SOLITON LATTICE AND LOGARITHMIC ONSET OF THE INCOMMENSURATE PHASE

1. Model and conventions

A close-packed row of surface atoms lies on a rigid substrate row of period a. Premises:

(i) Neighbouring surface atoms are joined by harmonic springs of stiffness k and natural length b, with b ≤ a.
(ii) The substrate potential on each atom is sinusoidal, with period a and peak-to-valley height W.
(iii) Displacements change little from one atom to the next, so the atom index n is treated as continuous.
(iv) The state is the one of least energy. Temperature enters through the lengths a and b.

Write the position of atom n as

x_n = a(n − u_n).

The phase u counts extra atoms: when u rises by 1, the row has gained one atom relative to the substrate. Such a rise is called a soliton. The misfit is

f = 1 − b/a ≥ 0.

The spring extension is x_{n+1} − x_n − b = −a(u_{n+1} − u_n − f). The energy is therefore

U = Σ_n [ (ka²/2)(u_{n+1} − u_n − f)² + W sin²(πu_n) ].

Define the length l₀, counted in atoms, by l₀² = ka²/(2W). Close the row into a ring of N atoms with u(N) = u(0) + M, where M is an integer. The soliton density per atom is q = M/N. By premise (iii), the difference becomes u′ = du/dn and the sum becomes an integral. The energy per atom in units of W is

e = (1/N) ∫₀ᴺ [ l₀²(u′ − f)² + sin²πu ] dn.

Expanding the square and using ∫₀ᴺ u′ dn = M gives

e = l₀²f² − 2l₀²fq + (1/N) ∫₀ᴺ [ l₀²u′² + sin²πu ] dn. (1)

N is taken to infinity, so that q can approach any real value.

Elliptic integrals are written with the modulus κ, and κ′ = √(1 − κ²):

K(κ) = ∫₀^{π/2} dθ/√(1 − κ² sin²θ),
E(κ) = ∫₀^{π/2} √(1 − κ² sin²θ) dθ.

2. A lower bound on the energy

Take any constant c ≥ 0 and set S(u) = √(sin²πu + c). Since (l₀|u′| − S)² ≥ 0,

l₀²u′² + sin²πu ≥ 2l₀|u′|S(u) − c. (2)

S has period 1 in u, so

∫₀ᴺ |u′|S dn ≥ |∫₀ᴺ u′S dn| = |M| J, with J = ∫₀¹ S(u) du.

Insert this in (1):

e ≥ l₀²f² − 2l₀²fq + 2l₀J|q| − c. (3)

This holds for every profile and every c ≥ 0. For c > 0, equality needs l₀|u′| = S at every n. Then u′ never vanishes and keeps one sign.

Parametrise c = 1/κ² − 1 = κ′²/κ², with 0 < κ ≤ 1. Then S² = (1 − κ² cos²πu)/κ², and the substitution θ = π(u − 1/2) gives

J = 2E(κ)/(πκ). (4)

3. The periodic solution and its period

For q > 0 and c > 0, the equality condition is

l₀u′ = √(sin²πu + κ′²/κ²). (5)

Squaring, differentiating with respect to n and dividing by 2u′ gives

u″ = (π/(2l₀²)) sin 2πu,

which is the static sine-Gordon equation, the Euler–Lagrange equation of (1). Equation (5) is thus its first integral for a steadily rising phase.

With θ = π(u − 1/2), equation (5) reads θ′ = (π/(κl₀)) √(1 − κ² sin²θ). Hence, with n = 0 at a soliton centre,

u(n) = 1/2 + (1/π) am(πn/(κl₀), κ),

where am is the Jacobi amplitude, the inverse of the incomplete elliptic integral of the first kind.

The period L is the number of atoms over which u rises by 1:

L = ∫₀¹ du/u′ = 2l₀κK(κ)/π, and q = 1/L. (6)

One period contains L surface atoms on L − 1 substrate sites, because x advances by a(L − 1).

For κ = 1, equation (5) becomes l₀u′ = sin πu. Its solution centred at n = 0 is a single soliton,

u = (2/π) arctan e^(πn/l₀).

So l₀ sets the soliton width.

4. The misfit fixes the modulus

Write E/κ = ∫₀^{π/2} √(1/κ² − sin²θ) dθ and differentiate under the integral:

d(E/κ)/dκ = −K/κ² < 0. (7)

E/κ therefore falls continuously from infinity at κ → 0 to 1 at κ = 1. Define the threshold

f_c = 2/(πl₀). (8)

Case f > f_c. There is exactly one κ between 0 and 1 with

f = 2E(κ)/(πκl₀), that is f/f_c = E(κ)/κ. (9)

For this κ, (4) gives l₀f = J, and (3) becomes

e ≥ l₀²f² + 2l₀²f(|q| − q) − c ≥ l₀²f² − κ′²/κ². (10)

The soliton lattice (5) with the same κ attains the last value. It has q > 0, and it satisfies the equality condition of (2). Equality in (10) excludes q < 0, so the minimising profile is unique up to a shift of n. Its energy lies below l₀²f², the energy of the commensurate state u = 0.

Case f ≤ f_c. Put c = 0, so J = 2/π and 2l₀J = 2l₀²f_c. Then (3) gives

e ≥ l₀²f² + 2l₀²(f_c|q| − fq) ≥ l₀²f².

The state u = 0 attains this value. The row is commensurate up to the threshold.

Equations (6) and (9) are the parametric solution: κ follows from the misfit, and L follows from κ.

5. How the density responds to misfit

The density comes from κK, whose derivative is needed. Write κK = ∫₀^{π/2} dθ/√(1/κ² − sin²θ). Then

d(κK)/dκ = ∫₀^{π/2} D^(−3/2) dθ, with D = 1 − κ² sin²θ.

Direct differentiation verifies

d/dθ [ κ² sinθ cosθ/√D ] = √D − κ′² D^(−3/2).

The bracket vanishes at both limits, so integration gives

d(κK)/dκ = E/κ′². (11)

From q = π/(2l₀κK) and (11), dq/dκ = −πE/(2l₀κ²κ′²K²). From (9) and (7), df/dκ = −f_c K/κ². The ratio is

dq/df = π²E/(4κ′²K³) > 0. (12)

Density rises with misfit throughout the incommensurate phase.

6. Elliptic integrals near κ = 1

Put φ = π/2 − θ in K:

K = ∫₀^{π/2} dφ/√(sin²φ + κ′² cos²φ).

Split the numerator as 1 = cosφ + (1 − cosφ).

First part, with s = sinφ:

∫₀¹ ds/√(κ′² + κ²s²) = (1/κ) ln((1 + κ)/κ′).

Its difference from ln(2/κ′) tends to 0 as κ′ → 0.

Second part: the integrand rises monotonically to (1 − cosφ)/sinφ = tan(φ/2). By monotone convergence the integral tends to ∫₀^{π/2} tan(φ/2) dφ = ln 2.

Together,

K = Λ + o(1), with Λ = ln(4/κ′). (13)

Now let δ = f/f_c − 1 = E/κ − 1. Integrate (7) from κ to 1, using s = √(1 − κ²) as variable, so that κ dκ = −s ds:

δ = ∫₀^{κ′} K s (1 − s²)^(−3/2) ds.

Here K is evaluated at modulus √(1 − s²). Inserting (13) and integrating s ln(4/s) gives

δ = (κ′²/2)(Λ + 1/2) + o(κ′²). (14)

7. Logarithmic onset

From (6), πL/l₀ = 2κK. Since (1 − κ)K ≤ κ′²K → 0, this equals 2Λ + o(1). Hence κ′² = 16e^(−2Λ) can be replaced by 16e^(−πL/l₀), with a ratio that tends to 1. Equation (14) becomes

δ ≃ 4(1 + πL/l₀) e^(−πL/l₀), (15)

where ≃ means that the ratio of the two sides tends to 1 as δ → 0⁺.

Take logarithms:

πL/l₀ = ln(1/δ) + ln[4(1 + πL/l₀)] + o(1).

L grows without bound as δ → 0⁺, and the logarithm of L divided by L tends to 0. Therefore

L ≃ (l₀/π) ln(f_c/(f − f_c)),
q ≃ π/[l₀ ln(f_c/(f − f_c))] = (π²f_c/2)/ln(f_c/(f − f_c)). (16)

Replacing f_c in the numerator inside the logarithm by 1 adds a constant to a diverging logarithm. The leading law is thus q ∝ 1/ln(1/(f − f_c)).

The density starts continuously from zero. Its slope (12) diverges, because κ′²K³ → 0 while E → 1.

8. Origin of the logarithm: exponential repulsion

Fix q > 0 and choose κ by (6) instead of (9). The bound (3) is again attained by the soliton lattice, which is therefore the lowest state of that density. Its energy is

e(q) = l₀²f² + q[ 2l₀²(f_c − f) + V(L) ],
V(L) = (4l₀/π)(E/κ − 1) − (κ′²/κ²)L. (17)

The first term in the bracket is the cost of an isolated soliton. It changes sign at f_c. The second is the interaction energy per soliton. With (13), (14) and (6),

V = (2l₀/π)[ κ′²(Λ + 1/2) − κ′²Λ ] + o(κ′²) = (l₀/π)κ′² + o(κ′²),

so

V(L) ≃ (16l₀/π) e^(−πL/l₀) as L → ∞. (18)

V is positive at large L and decays exponentially: the solitons repel. Minimising the bracketed energy times q, with q = 1/L, requires

2l₀²(f − f_c) = V − L dV/dL.

Using the leading form (18) and f − f_c = 2δ/(πl₀), this returns (15). A gain linear in f − f_c is balanced by an exponentially small repulsion, and the spacing follows as a logarithm.

9. Large misfit

Multiply (6) and (9):

q/f = (π/2)²/[K(κ)E(κ)]. (19)

By the Cauchy–Schwarz inequality, KE ≥ (π/2)², so q ≤ f.

Large misfit means f/f_c → ∞, hence κ → 0. To keep premise (iii), l₀ is taken large at the same time, so that f remains small. Expanding the integrands in κ gives

K = (π/2)(1 + κ²/4 + 9κ⁴/64 + …),
E = (π/2)(1 − κ²/4 − 3κ⁴/64 − …).

In the product the κ² terms cancel, and the κ⁴ coefficient is 9/64 − 3/64 − 4/64 = 1/32. Also κl₀f = 2E/π → 1. Thus

q/f = 1 − κ⁴/32 + … ≃ 1 − 1/(32l₀⁴f⁴). (20)

The density tends to f: the row approaches its natural spacing b, and the substrate modulation ceases to shift the mean density.

10. Illustration: a model row on Au(111), period against temperature

The substrate is gold, with a linear expansion coefficient α = 14.2 ppm/K at 293 K (compiled value, Kaye and Laby Online, NPL). It is assumed constant over the range used. The surface row is a model with these assumed parameters:

l₀ = 16 atoms, independent of temperature;
misfit f₀ = 0.045 at T₀ = 293 K;
expansion coefficient of the natural length b: β = 25 ppm/K.

Since a and b scale as 1 + α(T − T₀) and 1 + β(T − T₀),

f(T) = 1 − (1 − f₀)[1 + β(T − T₀)]/[1 + α(T − T₀)]. (21)

Because β > α, heating lowers the misfit:

df/dT = −(1 − f₀)(β − α)/[1 + α(T − T₀)]².

The threshold is f_c = 2/(πl₀) = 0.03979. Setting f(T_c) = f_c in (21) and solving the linear equation for T_c gives

T_c = T₀ + (f₀ − f_c)/[β(1 − f₀) − α(1 − f_c)] = 801.9 K.

At each temperature below T_c, equation (9) is solved for κ and (6) gives L. From L = 1/q and (12), the rate of change is

dL/dT = −L² (dq/df)(df/dT).

Results:

T = 293 K: δ = 0.131, L = 26.4 atoms, dL/dT = 0.0126 atoms/K.
T = 600 K: δ = 0.0517, L = 32.1 atoms, dL/dT = 0.0300 atoms/K.
T = 780 K: δ = 0.00560, L = 45.1 atoms, dL/dT = 0.260 atoms/K.
T = 800 K: δ = 4.89 × 10⁻⁴, L = 58.8 atoms, dL/dT = 2.89 atoms/K.

At 800 K, inserting the computed L in the right side of (15) gives 4.89 × 10⁻⁴, which agrees with the listed δ to within one per cent.

The period of the model row lengthens on heating, and the rate grows from each listed temperature to the next. Since f(T) − f_c vanishes linearly at T_c, (16) gives L ≃ (l₀/π) ln(T_c/(T_c − T)) as T → T_c from below. Above T_c, while f remains non-negative, the lowest state of the model is commensurate.

Solving (9) for κ at each temperature and inserting it in (6) gives the period L(T), plotted here with l₀ = 16 atoms, f₀ = 0.045 at T₀ = 293 K, α = 14.2 ppm/K and β = 25 ppm/K held fixed. The period grows slowly over most of the range and turns steeply upward just below T_c, marked by the vertical line. The curve ends there, because the commensurate row has no solitons and hence no finite period.

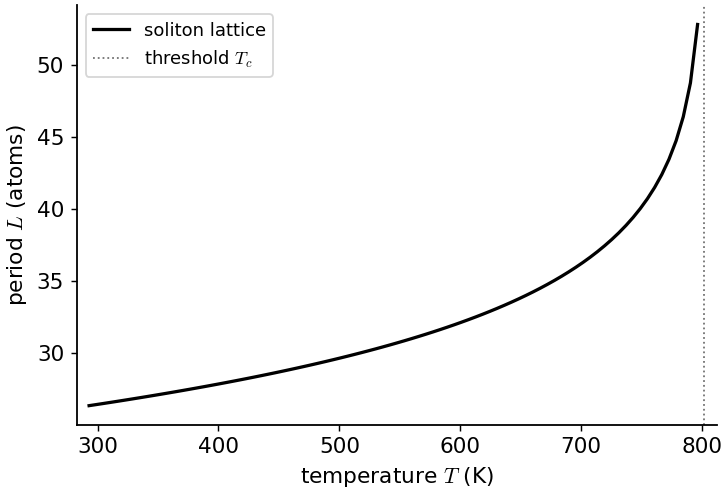

